Dear colleague,

The length of a laminar flame on a round nozzle follows from the fuel flow, one diffusivity and the stoichiometry, provided that fuel and air move with one constant axial speed and diffuse across the stream with one constant coefficient. From the premises below I shall derive for you
\begin{equation}
L=\frac{Q}{4\pi D\,\ln(1+1/S)},
\label{eq:result}
\end{equation}
where $L$ is the height of the flame tip above the nozzle, $Q$ the volume flow from the nozzle, $D$ the diffusivity, and $S$ the volume of air that burns a unit volume of the nozzle gas completely. At fixed $Q$ this length is independent of the nozzle diameter.

\paragraph{Premises and conventions.}
I use cylindrical coordinates, with $z$ along the axis in the direction of flow and $r$ the distance from the axis. The mouth of the nozzle is the disc $r<a$ in the plane $z=0$, and its diameter is $d=2a$. The gas leaving it, which I call the fuel stream, contains the fuel at mole fraction $X_F$ and is otherwise inert. The air contains oxygen at mole fraction $X_O$ and is otherwise inert. These two mole fractions describe the feeds, whereas $c_F(r,z)$ and $c_O(r,z)$ denote the local molar concentrations of fuel and oxygen. The model consists of five premises.

\begin{enumerate}
\item The flow is steady, laminar and symmetric about the axis. The fuel stream enters through the disc, and air enters through the rest of the plane $z=0$. The nozzle wall has zero thickness, and the air extends to infinite $r$ without a side wall.
\item The velocity is axial and has the same constant value $U$ in the fuel stream, the air and the burnt gas. The total molar concentration $c$ is also constant. The flow is thus prescribed: heat release, buoyancy and any change in the number of molecules do not act on it.
\item Fuel and oxygen diffuse according to Fick's law with the same constant coefficient $D$.
\item Diffusion acts across the stream, while transport along the axis is by the flow alone. The compositions in the plane $z=0$ are those of the two feeds.
\item One mole of fuel reacts irreversibly with $\nu$ moles of oxygen in a single step. The reaction is infinitely fast, so that fuel and oxygen do not coexist: $c_Fc_O=0$ at every point.
\end{enumerate}

All volumes are measured at the concentration $c$, so a ratio of volumes equals the corresponding ratio of moles. By premise 2 the volume flow of the fuel stream is
\begin{equation}
Q=\pi a^2U.
\label{eq:Q}
\end{equation}
If your flow meter refers its reading $Q_{\mathrm{ref}}$ to a state of molar concentration $c_{\mathrm{ref}}$, equality of the molar flows gives $Q=Q_{\mathrm{ref}}\,c_{\mathrm{ref}}/c$, and this is the value to use with $D$.

A volume $V$ of the fuel stream holds $cX_FV$ moles of fuel and needs $\nu cX_FV$ moles of oxygen. A unit volume of air supplies $cX_O$ moles of oxygen, so the volume of air required is $\nu X_FV/X_O$. The stoichiometric air-to-fuel volume ratio is therefore
\begin{equation}
S=\frac{\nu X_F}{X_O}.
\label{eq:S}
\end{equation}
I define the flame as the surface that separates the gas containing fuel from the gas containing oxygen, and its length $L$ as the greatest height that this surface reaches.

\paragraph{The species balances.}
Take a thin ring between the radii $r$ and $r+\mathrm{d}r$ and the heights $z$ and $z+\mathrm{d}z$. The flow carries fuel through its flat faces, of area $2\pi r\,\mathrm{d}r$, with the flux density $Uc_F$. Diffusion carries fuel through its cylindrical faces, of area $2\pi r\,\mathrm{d}z$, with the flux density $-D\,\partial c_F/\partial r$. Premises 2 and 4 exclude a radial flow and an axial diffusive flux. Let $w$ be the number of moles of fuel consumed per unit volume and time, so that oxygen is consumed at the rate $\nu w$. In the steady state the net outflow of each species and its consumption add up to zero, and division by the volume of the ring gives
\begin{equation}
U\frac{\partial c_F}{\partial z}=D\nabla_\perp^2c_F-w,
\qquad
U\frac{\partial c_O}{\partial z}=D\nabla_\perp^2c_O-\nu w.
\label{eq:species}
\end{equation}
Here $\nabla_\perp^2$ is the Laplacian in the plane normal to the axis, which acts on an axisymmetric function as $r^{-1}\partial_r(r\,\partial_r)$. In the plane $z=0$ we have $c_F=cX_F$ and $c_O=0$ for $r<a$, and $c_F=0$ and $c_O=cX_O$ for $r>a$.

\paragraph{Eliminating the reaction rate.}
Multiply the fuel balance by $\nu$ and subtract the oxygen balance. The reaction terms cancel whatever the form of $w$, including the case in which the reaction is concentrated on a surface. Because both species have the same $U$ and the same $D$, the remaining terms combine into an equation for the single quantity $\nu c_F-c_O$:
\begin{equation}
U\frac{\partial}{\partial z}(\nu c_F-c_O)=D\nabla_\perp^2(\nu c_F-c_O).
\end{equation}
This quantity equals $\nu cX_F$ in the fuel feed and $-cX_O$ in the air feed. Adding a constant to it and dividing by a constant leave the equation unchanged, so I normalise it to the mixture fraction
\begin{equation}
Z=\frac{\nu c_F-c_O+cX_O}{c\,(\nu X_F+X_O)},
\label{eq:Zdef}
\end{equation}
which is 1 in the fuel feed and 0 in the air feed. It obeys
\begin{equation}
U\frac{\partial Z}{\partial z}=D\nabla_\perp^2Z,
\qquad
Z(r,0)=\begin{cases}1,&r<a,\\0,&r>a.\end{cases}
\label{eq:Zeq}
\end{equation}
The concentrations lie between 0 and $c$, so we need the bounded solution of this linear problem.

\paragraph{Locating the flame.}
At a point where both reactants vanish, equation~\eqref{eq:Zdef} gives $Z$ the stoichiometric value
\begin{equation}
Z_s=\frac{X_O}{\nu X_F+X_O}=\frac{1}{1+S},
\label{eq:Zs}
\end{equation}
where the second form uses equation~\eqref{eq:S}. With this value the definition of $Z$ can be rewritten as
\begin{equation}
\nu c_F-c_O=c\,(\nu X_F+X_O)\,(Z-Z_s).
\label{eq:diff}
\end{equation}
Neither concentration can be negative, and by premise 5 at least one of them is zero at each point. Where $Z>Z_s$ the left side is positive, so fuel is present and oxygen is absent. Where $Z<Z_s$ the left side is negative, so oxygen is present and fuel is absent. Solving for the surviving concentration in each region, with $1-Z_s=\nu X_F/(\nu X_F+X_O)$, gives
\begin{equation}
\begin{aligned}
c_F&=cX_F\,\frac{Z-Z_s}{1-Z_s}, & c_O&=0 && (Z\ge Z_s),\\
c_O&=cX_O\left(1-\frac{Z}{Z_s}\right), & c_F&=0 && (Z\le Z_s).
\end{aligned}
\label{eq:profiles}
\end{equation}
The flame is therefore the surface $Z=Z_s$. On either side of it each concentration is a linear function of $Z$ and satisfies its balance with $w=0$, so all the reaction takes place on this surface.

The flow carries no reactant into the flame, since both concentrations vanish there. By equation~\eqref{eq:diff} the diffusive flux density of oxygen arriving from one side has the magnitude $Dc(\nu X_F+X_O)\,|\partial Z/\partial r|$, and that of fuel arriving from the other side is smaller by the factor $1/\nu$ if $\nu>1$, and in every case equals the oxygen flux density divided by $\nu$. The reactants thus reach the flame in the proportion in which the reaction consumes them.

\paragraph{Solving for the mixture fraction.}
Introduce the variable
\begin{equation}
\tau=\frac{Dz}{U},
\label{eq:tau}
\end{equation}
which is the diffusivity times the travel time from the nozzle and has the dimension of an area. Equation~\eqref{eq:Zeq} becomes the two-dimensional diffusion equation $\partial Z/\partial\tau=\nabla_\perp^2Z$. I build its solution from the function
\begin{equation}
G(\rho,\tau)=\frac{1}{4\pi\tau}\exp\left(-\frac{\rho^2}{4\tau}\right),
\label{eq:G}
\end{equation}
in which $\rho$ is the distance, measured across the stream, from a chosen source point. Its radial derivative is $\partial G/\partial\rho=-\rho G/(2\tau)$, and further differentiation gives
\begin{equation}
\frac{1}{\rho}\frac{\partial}{\partial\rho}\left(\rho\frac{\partial G}{\partial\rho}\right)
=\left(\frac{\rho^2}{4\tau^2}-\frac{1}{\tau}\right)G
=\frac{\partial G}{\partial\tau}.
\end{equation}
Hence $G$ solves the diffusion equation for $\tau>0$. The substitution $u=\rho^2/(4\tau)$ turns $2\pi\rho\,G\,\mathrm{d}\rho$ into $e^{-u}\,\mathrm{d}u$, so its integral over a disc of radius $\rho_0$ centred on the source point is
\begin{equation}
\int_0^{\rho_0}G(\rho,\tau)\,2\pi\rho\,\mathrm{d}\rho
=1-\exp\left(-\frac{\rho_0^2}{4\tau}\right).
\label{eq:weight}
\end{equation}
Letting $\rho_0\to\infty$ shows that $G$ has unit integral over the plane at every $\tau$. Letting $\tau\to0$ at fixed $\rho_0$ shows that this whole weight gathers within any chosen distance of the source point. Thus $G$ is the solution for a unit point source at $\tau=0$.

Because the equation is linear, we may add such sources uniformly over the mouth of the nozzle. With $\mathbf r$ and $\mathbf r'$ denoting position vectors normal to the axis, the sum is
\begin{equation}
Z(r,z)=\int_{r'<a}G(|\mathbf r-\mathbf r'|,\tau)\,\mathrm{d}^2r'.
\label{eq:conv}
\end{equation}
This function satisfies the diffusion equation, since each contribution does. It lies between 0 and 1, since $G$ is positive and has unit integral. As $\tau\to0$ it tends to 1 at points inside the disc and to 0 at points outside, since the weight of $G$ gathers at $\mathbf r'=\mathbf r$. By the uniqueness theorem for bounded solutions of the diffusion equation in the plane, it is the solution of problem~\eqref{eq:Zeq}.

Let $\varphi$ be the angle between $\mathbf r$ and $\mathbf r'$, so that $|\mathbf r-\mathbf r'|^2=r^2+r'^2-2rr'\cos\varphi$. The modified Bessel function $I_0$ has the representation $2\pi I_0(x)=\int_0^{2\pi}e^{x\cos\varphi}\,\mathrm{d}\varphi$, which performs the angular integral and leaves
\begin{equation}
Z(r,z)=\frac{1}{2\tau}\int_0^a\exp\left(-\frac{r^2+r'^2}{4\tau}\right)
I_0\left(\frac{rr'}{2\tau}\right)r'\,\mathrm{d}r'.
\label{eq:field}
\end{equation}

\paragraph{The tip lies on the axis.}
To find the highest point of the flame we need to know where $Z$ is greatest at a given height. Differentiate equation~\eqref{eq:conv} with respect to $r$. The integrand depends on the difference $\mathbf r-\mathbf r'$, so a derivative with respect to $\mathbf r$ is minus the derivative with respect to $\mathbf r'$. The divergence theorem then converts the integral over the disc into an integral round its rim, where the outward normal has the component $\cos\varphi$ along $\mathbf r$:
\begin{equation}
\frac{\partial Z}{\partial r}
=-a\int_0^{2\pi}G\left(\sqrt{r^2+a^2-2ra\cos\varphi},\,\tau\right)\cos\varphi\,\mathrm{d}\varphi.
\end{equation}
The two halves of the rim on either side of the line through $\mathbf r$ contribute equally. Within one half, pair the angle $\varphi$ with $\pi-\varphi$, for which the cosine has the opposite sign. With $\rho_\pm^2=r^2+a^2\pm2ra\cos\varphi$ this gives
\begin{equation}
\frac{\partial Z}{\partial r}
=-2a\int_0^{\pi/2}\left[G(\rho_-,\tau)-G(\rho_+,\tau)\right]\cos\varphi\,\mathrm{d}\varphi.
\label{eq:slope}
\end{equation}
For $r>0$ and $\varphi<\pi/2$ we have $\rho_-<\rho_+$, and $G$ decreases with distance, so the bracket is positive. At every height $Z$ therefore falls strictly from its maximum on the axis. It tends to zero far from the axis, because for $r>a$ equation~\eqref{eq:conv} bounds it by $\pi a^2G(r-a,\tau)$.

On the axis the distance $|\mathbf r-\mathbf r'|$ is just $r'$, so equation~\eqref{eq:conv} reduces to the integral~\eqref{eq:weight} with $\rho_0=a$. Equations~\eqref{eq:tau} and~\eqref{eq:Q} give $a^2/(4\tau)=Ua^2/(4Dz)=Q/(4\pi Dz)$, and hence
\begin{equation}
Z(0,z)=1-\exp\left(-\frac{Q}{4\pi Dz}\right).
\label{eq:axis}
\end{equation}
This value falls strictly from 1 at the nozzle to 0 far downstream, so it passes through $Z_s$ at a single height. Below that height the axis has $Z>Z_s$, and the strict decrease with $r$ gives a single flame radius $r_f(z)$, with fuel inside and oxygen outside. As $z\to0$ this radius tends to $a$, because $Z$ tends to the step prescribed in equation~\eqref{eq:Zeq}. Above that height even the maximum of $Z$ is below $Z_s$, and no fuel is left. The flame is thus a surface that starts at the rim of the nozzle and closes on the axis, and its length is fixed by $Z(0,L)=Z_s$.

\paragraph{The length.}
Inserting equations~\eqref{eq:axis} and~\eqref{eq:Zs} into this condition gives
\begin{equation}
\exp\left(-\frac{Q}{4\pi DL}\right)=1-\frac{1}{1+S}=\frac{S}{1+S}.
\end{equation}
Take the reciprocal of both sides and then the natural logarithm:
\begin{equation}
\frac{Q}{4\pi DL}=\lambda,
\qquad
\lambda\equiv\ln\left(1+\frac{1}{S}\right).
\label{eq:lambda}
\end{equation}
Solving for $L$ yields equation~\eqref{eq:result}. Under premises 1 to 5 it holds for every positive $a$, $U$, $D$ and $S$.

The same solution accounts for all the oxygen that the fuel requires. Integrate equation~\eqref{eq:conv} over a whole cross-section and exchange the order of integration, which is allowed because the integrand is positive. The unit integral of $G$ leaves the area of the disc, so that at every height
\begin{equation}
U\int Z\,\mathrm{d}^2r=\pi a^2U=Q.
\label{eq:flux}
\end{equation}
For $z\ge L$ the second line of equation~\eqref{eq:profiles} applies over the whole cross-section, and the oxygen flow falls short of that of an undisturbed air stream by
\begin{equation}
U\int(cX_O-c_O)\,\mathrm{d}^2r=\frac{cX_OQ}{Z_s}=cX_OQ+\nu cX_FQ.
\end{equation}
The first term is the oxygen that was missing from the start, because the nozzle delivers the fuel stream in place of air. The second is the oxygen consumed in burning the entire fuel flow $cX_FQ$.

\paragraph{Why the diameter drops out.}
By equations~\eqref{eq:lambda} and~\eqref{eq:Q}, the gas on the axis travels from the nozzle to the tip in the time
\begin{equation}
t_L=\frac{L}{U}=\frac{a^2}{4D\lambda}.
\label{eq:time}
\end{equation}
If you double the diameter at fixed $Q$, this time becomes four times as long while the speed falls to one quarter, and their product $L$ is unchanged. Premise 2 requires you to lower the air speed together with the fuel speed in this comparison.

The whole shape of the flame scales in a corresponding way. Put $\xi=r/a$, $\xi'=r'/a$ and $\zeta=z/L$, so that $\tau=\zeta a^2/(4\lambda)$. Equation~\eqref{eq:field} becomes
\begin{equation}
Z=\frac{2\lambda}{\zeta}\int_0^1\exp\left[-\frac{\lambda(\xi^2+\xi'^2)}{\zeta}\right]
I_0\left(\frac{2\lambda\xi\xi'}{\zeta}\right)\xi'\,\mathrm{d}\xi'.
\label{eq:scaled}
\end{equation}
Both this expression and $Z_s$ are determined by $S$, so for given feeds the flame is one fixed curve in the $(\xi,\zeta)$ plane. A change of diameter at fixed $Q$ rescales the width of the flame and leaves its heights unchanged. A change of $Q$ at fixed diameter rescales its heights and leaves its greatest width unchanged.

\paragraph{Dependence on the feeds.}
Write $\ell=Q/(4\pi D)$, so that $L=\ell/\lambda$, and note that $\lambda=\int_S^{S+1}\mathrm{d}u/u$. The integrand is less than $1/S$ inside the interval, so $\lambda<1/S$. The integrand is also strictly convex, so its mean exceeds its value at the midpoint, which gives $\lambda>1/(S+\tfrac12)$. Together these inequalities bracket the length:
\begin{equation}
S\,\ell<L<\left(S+\tfrac12\right)\ell.
\label{eq:bounds}
\end{equation}
For large $S$ the ratio of the two bounds tends to 1, and $L$ becomes proportional to $SQ$, the volume flow of air that the fuel needs.

Replacing the disc by a point source of the same strength would give $Z=\pi a^2G(r,\tau)$, whose value on the axis is $\ell/z$, and hence the length $(1+S)\ell$. By equation~\eqref{eq:bounds} this exceeds $L$ by between $\ell/2$ and $\ell$. Shrinking the nozzle at fixed $Q$ does not remove the difference, because the diffusion width at the tip, $\sqrt{4\tau}=a/\sqrt{\lambda}$, shrinks in proportion to $a$.

Since $\lambda$ decreases as $S$ increases, diluting the air with inert gas lengthens the flame, whereas diluting the fuel stream at fixed total flow $Q$ shortens it. If instead you add inert gas to a fixed flow of fuel, the product $X_FQ$ stays constant, and so does $S\ell$. The length is then $S\ell$ divided by $S\ln(1+1/S)$. This divisor increases with $S$, because the concavity of the logarithm makes $\ln(1+x)/x$ a decreasing function of $x=1/S$. Added inert gas lowers $S$ and therefore lengthens the flame at fixed fuel flow.

If you require the tip to stay at or below a height $H$ in the unobstructed stream, the condition $L\le H$ can be solved either for the flow or, with $1/S=X_O/(\nu X_F)$, for the oxygen fraction. The two equivalent forms are
\begin{equation}
Q\le4\pi DH\lambda,
\qquad
X_O\ge\nu X_F\left[\exp\left(\frac{Q}{4\pi DH}\right)-1\right].
\label{eq:limits}
\end{equation}

\paragraph{Axial diffusion and the size of the source.}
To give the words ``small source'' a quantitative meaning, I now replace premise 4 and the inlet condition of premise 1 by those of a second model. The uniform stream fills all space, and diffusion acts in all three directions. The feed is a source of mixture fraction spread evenly over the disc, which does not obstruct the stream. Its strength is $U$ per unit area, so that it delivers the same total $Q$ as in equation~\eqref{eq:flux}. The mixture fraction $\tilde Z$ of this model vanishes at infinity and obeys
\begin{equation}
U\frac{\partial\tilde Z}{\partial z}=D\nabla^2\tilde Z+U\,\delta(z)\,\Theta(a-r),
\end{equation}
where $\nabla^2$ is the full Laplacian, $\delta$ the Dirac delta function and $\Theta$ the unit step. The flame is again the surface on which the mixture fraction equals $Z_s$.

Set $k=U/(2D)$ and $\tilde Z=e^{kz}\psi$. The terms in $\partial\psi/\partial z$ cancel, and the factor $e^{kz}$ equals 1 on the source, so that
\begin{equation}
D(\nabla^2-k^2)\psi=-U\,\delta(z)\,\Theta(a-r).
\end{equation}
This is the modified Helmholtz equation, whose decaying solution for a unit point source is $e^{-kR}/(4\pi DR)$ at the distance $R$. A unit point source in the plane $z=0$ therefore contributes
\begin{equation}
g=\frac{e^{-k(R-z)}}{4\pi DR}
\end{equation}
to $\tilde Z$. At fixed height $g$ decreases with the transverse distance from the source point, so the pairing argument of equation~\eqref{eq:slope} applies again and the tip lies on the axis. For a point on the axis at $z>0$ and a source ring of radius $r'$ we have $R^2=z^2+r'^2$, and thus $r'\,\mathrm{d}r'=R\,\mathrm{d}R$. Summing over the rings gives
\begin{equation}
\begin{aligned}
\tilde Z(0,z)&=U\int_0^a g\,2\pi r'\,\mathrm{d}r'
=k\int_z^{\sqrt{z^2+a^2}}e^{-k(R-z)}\,\mathrm{d}R\\
&=1-\exp\left[-k\left(\sqrt{z^2+a^2}-z\right)\right].
\end{aligned}
\end{equation}
This equals $Z_s$ at the height $\tilde L$ for which $\sqrt{\tilde L^2+a^2}-\tilde L=\lambda/k$. The left side falls strictly from $a$ to 0 as $\tilde L$ grows from zero, so there is a single positive root when $\lambda/k<a$. Moving $\tilde L$ to the right side and squaring gives $a^2=2\tilde L\lambda/k+\lambda^2/k^2$, and hence $\tilde L=ka^2/(2\lambda)-\lambda/(2k)$. The first term is $Ua^2/(4D\lambda)=L$, and the product of the two terms' magnitudes is $a^2/4$, so
\begin{equation}
\tilde L=L-\frac{a^2}{4L}=L\left[1-\left(\frac{d}{4L}\right)^2\right].
\label{eq:axial}
\end{equation}
The condition $\lambda/k<a$ is the same as $d<4L$. The second model thus shortens the flame by the fraction $(d/4L)^2$, and it reproduces equation~\eqref{eq:result}, with its independence of the diameter, in the limit $d/L\to0$.

\paragraph{A methane pilot flame.}
Take a model of the pilot flame in an abatement unit, fed with undiluted methane, so that $X_F=1$. The reaction
\begin{equation}
\mathrm{CH_4+2\,O_2\longrightarrow CO_2+2\,H_2O}
\end{equation}
fixes $\nu=2$. Let the methane flow, measured at the concentration $c$, be 5~cm$^3$/s. I assume an oxygen mole fraction of 0.21 in the air and a diffusivity of 0.6~cm$^2$/s; both are parameters of the model, and the numbers that follow belong to the model.

Equation~\eqref{eq:S} gives $S=$~9.52, so the flame lies at $Z_s=$~0.0950, and $\lambda=$~0.0998. The length scale is $\ell=$~0.663~cm, and equation~\eqref{eq:result} gives a flame length of 6.642~cm. This lies between the bounds of equation~\eqref{eq:bounds}, which are 6.316~cm and 6.647~cm, and below the point-source value of 6.979~cm.

For three nozzles carrying this same flow, equations~\eqref{eq:Q}, \eqref{eq:time} and~\eqref{eq:axial} give the common speed of fuel and air, the travel time to the tip, the length as their product, and the shortening in the second model:
\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ (mm) & $U$ (cm/s) & $t_L$ (s) & $Ut_L$ (cm) & $L-\tilde L$ (mm)\\
\hline
2 & 159 & 0.0417 & 6.64 & 0.0038\\
4 & 39.8 & 0.167 & 6.64 & 0.0151\\
8 & 9.95 & 0.668 & 6.64 & 0.0602\\
\hline
\end{tabular}
\end{center}
The speed changes by a factor of 16 across the table while the length stays the same, and the shortening is less than one part in a thousand even for the widest nozzle.

How wide may the nozzle be before its diameter matters? I have plotted the lengths of both models against $d$ on a logarithmic axis, at the fixed values $Q=$~5~cm$^3$/s, $D=$~0.6~cm$^2$/s and $S=$~9.52. You see that $\tilde L$ stays close to the constant $L$ well beyond the nozzles of the table: it is shorter by one per cent at $d=$~26.6~mm, and falls to zero as $d$ approaches $4L=$~266~mm.

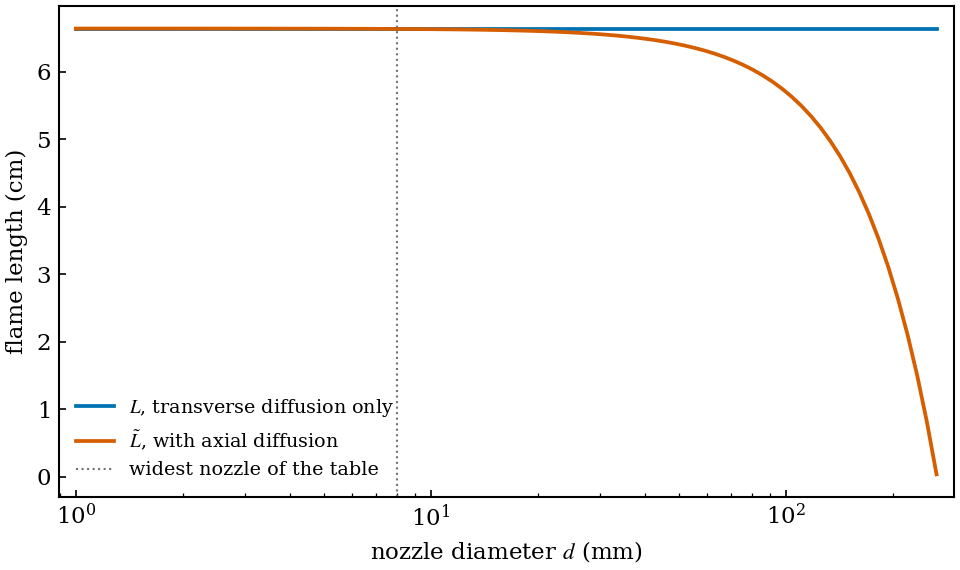

If you allow this pilot a height of 10~cm, equation~\eqref{eq:limits} permits a methane flow of up to 7.53~cm$^3$/s in the assumed air. At the original flow of 5~cm$^3$/s, the tip reaches that height when inert purge gas has lowered the oxygen mole fraction of the surrounding stream to 0.137.